LONG-RANGE DYNAMICAL MATRIX WITH QUADRUPOLES: MARGIN COMMENTS

[I] What is held fixed, and which phases are used.
The crystal is an insulator at rest in a structure free of forces and stress. Its electrons follow the nuclei adiabatically, and the response is linear. Gaussian units are used. Atom κ of cell l has equilibrium position R_lκ and is displaced along α by

u_κα exp(iq·R_lκ) + c.c.

with q small, real and non-zero. Energies are averages per cell of volume Ω. The force-constant matrix Φ is defined by

E = Σ conj(u_κα) Φ_κα,κ'β(q) u_κ'β. (1)

The added complex conjugate in the displacement doubles the average and so removes the usual factor ½. The dynamical matrix is Φ_κα,κ'β/√(M_κ M_κ').

If the phase exp(iq·R_l) of the cell is used instead, with R_lκ = R_l + τ_κ, the matrix becomes exp(iq·τ_κ) Φ exp(−iq·τ_κ'). The moments below are then taken about the cell origin, and each quadrupole acquires terms of the form Z*τ. Formulas from the two conventions must not be mixed.

[II] Where the multipoles come from.
Remove from the Coulomb interaction its macroscopic component, the one at the small wave vector q itself, and keep all components at q + G with G ≠ 0. Let f_κα(s) be the charge density, nuclear plus electronic, induced under this condition per unit displacement of one atom, with s measured from that atom. The premise is that f has finite moments to the order used. By linearity the displacement wave induces a charge density whose amplitude at q is (1/Ω) Σ Z_κα(q) u_κα, where

Z_κα(q) = ∫ f_κα(s) exp(−iq·s) d³s.

Displacement creates no net charge, so the zeroth moment vanishes. Write

Z*_κ,βα = ∫ s_β f_κα d³s, Q_κ,βγα = ∫ s_β s_γ f_κα d³s,

and O for the third moment. Expanding the exponential gives

Z_κα(q) = −i q_β Z*_κ,βα − ½ q_β q_γ Q_κ,βγα + (i/6) q_β q_γ q_δ O_κ,βγδα + … (2)

with summation over repeated Cartesian indices. Q is the full second moment; no trace is subtracted.

[III] Why the force carries the conjugate of the same Z.
Apply a macroscopic potential φ exp(iq·r) + c.c. to the crystal of comment II. To second order its energy is

G = Σ conj(u) Φ^SR u + conj(φ) S + φ conj(S) + Ω χ(q) |φ|², S = Σ Z_κα(q) u_κα. (3)

The derivative of G with respect to conj(φ) is Ω times the charge amplitude, which fixes the middle terms through comment II. The force amplitude is −∂G/∂conj(u_κα) = −(Φ^SR u)_κα − conj(Z_κα) φ. One mixed second derivative therefore supplies both the charge made by a displacement and the force made by a potential.

The matrix Φ^SR(q) is taken to be analytic at q = 0. This is a premise about the crystal without its macroscopic Coulomb component, and it includes the exchange-correlation response.

[IV] Why the dielectric correction starts at q⁴.
The response of charge to potential is a second derivative of a static energy with respect to the real potentials φ(r) and φ(r'). It is real and symmetric in r and r', so χ(q) = χ(−q). A uniform potential induces no charge, so χ(0) = 0. With χ analytic,

χ(q) = −q·χ_e·q + O(q⁴), ε = 1 + 4πχ_e.

Here ε is the clamped-ion dielectric tensor.

[V] Putting the macroscopic interaction back.
A charge amplitude ρ has macroscopic Coulomb energy 4πΩ|ρ|²/q² per cell. This is the stationary value over φ of

Ω[ρ conj(φ) + conj(ρ) φ] − Ω q²|φ|²/(4π),

reached at φ = 4πρ/q², which is Poisson's equation. The full energy is thus the stationary value of G − Ωq²|φ|²/(4π). By comment IV the terms in |φ|² combine into −Ω D(q)|φ|²/(4π), with

D(q) = q² − 4πχ(q) = q·ε·q + O(q⁴).

Stationarity gives φ = 4πS/(Ω D). Substitution gives E = Σ conj(u) Φ^SR u + 4π|S|²/(Ω D). Comparison with (1) yields Φ = Φ^SR + Φ^LR, where

Φ^LR_κα,κ'β(q) = (4π/Ω) conj(Z_κα(q)) Z_κ'β(q) / [q·ε·q + O(q⁴)]. (4)

The denominator contains ε once, and no screened multipoles appear: Z is defined with the macroscopic field off.

[VI] Counting powers.
Abbreviate a = q_β Z*_κ,βα and b = q_β q_γ Q_κ,βγα, with o the corresponding contraction of O; primes denote the second atom and direction. The numerator of (4) is

conj(Z) Z' = a a' + (i/2)(b a' − a b') + ¼ b b' − (1/6)(a o' + o a') + …

After division by q·ε·q, the dipole–dipole term is of order q⁰, the dipole–quadrupole term of order q, and the quadrupole–quadrupole term of order q². The dipole–octupole terms are also of order q², as is the q⁴ part of D acting on the dipole–dipole term. Dipoles and quadrupoles therefore do not complete the matrix to order q². Comment VIII shows that they do suffice for sound speeds.

[VII] Why a short-range fit cannot absorb the term of order q.
In the zinc-blende arrangement of SiC each site has T_d symmetry. The twofold rotations leave in Q those components whose three indices are all different. The threefold rotations and the symmetry in βγ make these equal, with one value Q_κ. The same rotations reduce Z*_κ to a number Z_κ times the unit matrix, and ε to a number ε. Hence

Z_κx(q) = −i Z_κ q_x − Q_κ q_y q_z + …, and cyclically. (5)

The ½ in (2) is cancelled by the two orderings yz and zy. For κ = κ', α = z and β = x, the term of order q in (4) is

(4π/Ω) i Z_κ Q_κ q_y (q_x² − q_z²)/(ε q²).

It vanishes for q along x and for q along y, yet not for q along x + y if Z_κQ_κ ≠ 0. A linear function of q cannot do this, so the term is non-analytic. Force constants of finite range give a finite Fourier sum, which is analytic, and so cannot represent it.

[VIII] Which terms reach the sound speed.
In an acoustic wave write u_κ = U + w_κ. A rigid translation of a neutral cell carries no net charge, so Σ_κ Z*_κ = 0. The dipole part of S from U then vanishes, and

S = −i q_β Σ Z*_κ,βα w_κα − ½ q_β q_γ Σ Q_κ,βγα U_α + O(q³).

The forces that drive w are of order q: Φ^SR supplies such a term, and conj(Z) S/D supplies q·q²/q². Thus w = O(q), S = O(q²), and |S|²/D = O(q²), the order of the elastic energy. The octupole acting on U enters S at q³ and changes the energy at order q³. The q⁴ part of D changes it at order q⁴. Dipole–dipole, dipole–quadrupole and quadrupole–quadrupole terms all contribute at order q².

[IX] A wave in which all three terms act.
Take q along x + y and U along z. Let w be the displacement of the Si sublattice relative to the C sublattice, along q, with Z = Z_Si = −Z_C and Q_s = Q_Si + Q_C. Since q_x q_y = ½ q², equation (5) gives

S = −iqZw − ½ Q_s q² U = −iq (Zw − ½ Q_s γ), γ = iqU.

The shears are γ_yz = iq_y U and γ_zx = iq_x U. By T_d symmetry they couple to w_x and w_y with one constant L, which for w along q gives the term L γ conj(w) + c.c. The relative displacements along z and along x − y are not driven at order q, and the other two acoustic polarisations do not mix with U at order q². With clamped-ion shear constant C̄ and force constant K, both at φ = 0, the energy is

E = Ω C̄|γ|² + K|w|² + [L γ conj(w) + c.c.] + 4π|Zw − ½Q_sγ|²/(Ωε). (6)

Setting the derivative with respect to conj(w) to zero gives

[K + 4πZ²/(Ωε)] w = −[L − 2πZQ_s/(Ωε)] γ.

Insert this into (6) and collect terms over the common denominator K + 4πZ²/(Ωε):

E = Ω|γ|² [C_E + 4π e₁₄²/ε_s], (7)
C_E = C̄ − L²/(KΩ),
e₁₄ = −½ Q_s/Ω − ZL/(KΩ),
ε_s = ε + 4πZ²/(ΩK).

The kinetic term of w is of order ω²|w|² = O(q⁴) and drops out. With M the mass per cell and ρ_m = M/Ω the mass density, Mω²|U|² = E gives

ρ_m v² = C_E + 4π e₁₄²/ε_s. (8)

This is the piezoelectrically stiffened speed. The quadrupoles supply the clamped-ion part of e₁₄, and the dipoles its internal-strain part.

[X] What each truncation does.
Keep Φ^SR fixed. Without any quadrupole term, (8) holds with Q_s = 0 in e₁₄. If the dipole–quadrupole term is kept and the quadrupole–quadrupole term dropped, (6) loses πQ_s²|γ|²/(Ωε). This loss does not depend on w, so the minimisation is unchanged and ρ_m v² falls by πQ_s²/(Ω²ε).

[XI] Numbers for a zinc-blende model crystal.
The model has the structure of zinc-blende SiC and the masses 28.085 amu and 12.011 amu. All other parameters are assumed, so the results belong to the model:

assumed lattice constant: 4.4 Å, with Ω equal to a quarter of its cube
assumed Z: 2.7 e
assumed ε: 6.5
assumed Q_s: −1.6 e Å
assumed K: 19 eV/Å²
assumed L: 9 eV/Å
assumed C̄: 290 GPa

For SI units replace 4π by 1/ε₀, and hence π in comment X by 1/(4ε₀). Then

C_E = 257.9 GPa
ε_s = 9.76
quadrupole part of e₁₄ = 0.602 C/m²
dipole part of e₁₄ = −0.962 C/m²
e₁₄ = −0.360 C/m²
ρ_m = 3126 kg/m³

The speeds of the wave with q along x + y and polarisation along z are

macroscopic field off: 9083 m/s
dipole–dipole alone: 9270 m/s
dipole–dipole and dipole–quadrupole: 8998 m/s
all three terms, equation (8): 9109 m/s

The two parts of e₁₄ have opposite signs here, so dipoles alone overstate the stiffening. Dropping the quadrupole–quadrupole term puts the speed below its field-free value, although the complete macroscopic energy 4π|S|²/(ΩD) is never negative. With all three terms the model's stiffened speed is 9109 m/s.

The speed from all three terms is compared with its two truncations and with the field-free speed as Q_s varies, all other parameters being held at the values listed above. The three speeds with the macroscopic field on coincide at Q_s = 0. The full speed touches the field-free one at Q_s = −2.56 e Å, where e₁₄ vanishes, and never goes below it, whereas the speed without the quadrupole–quadrupole term drops well below it as Q_s becomes more negative.

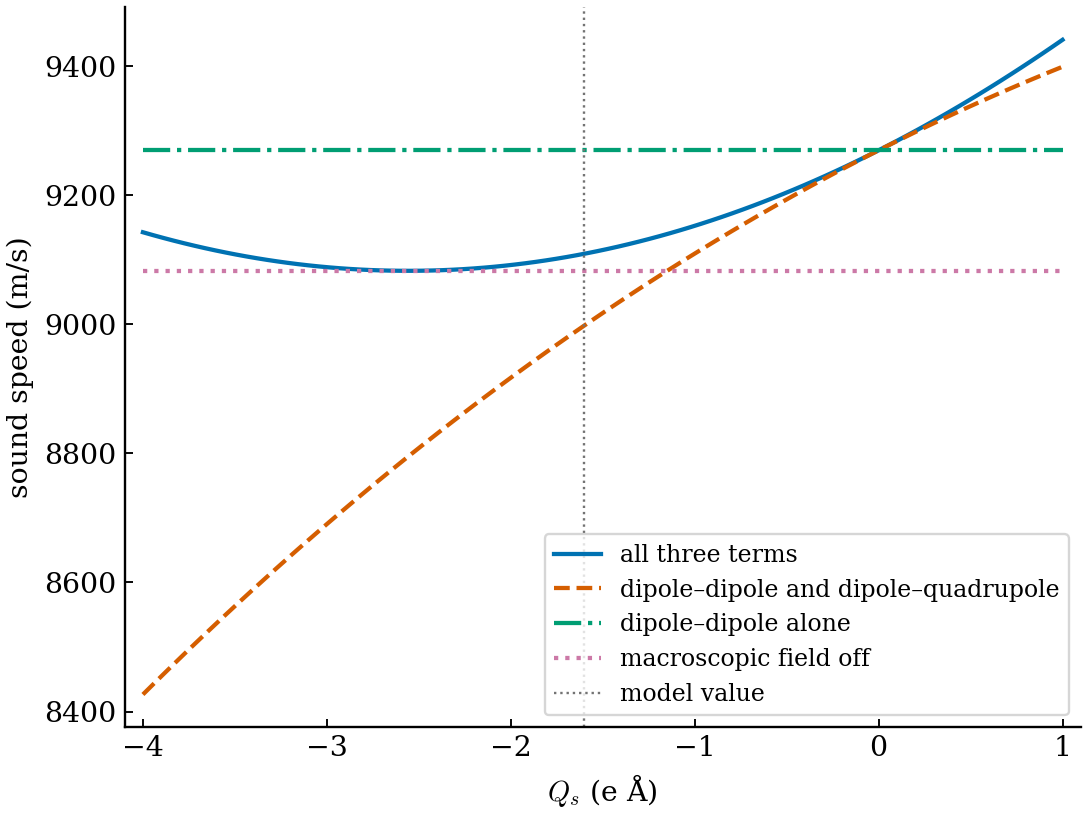

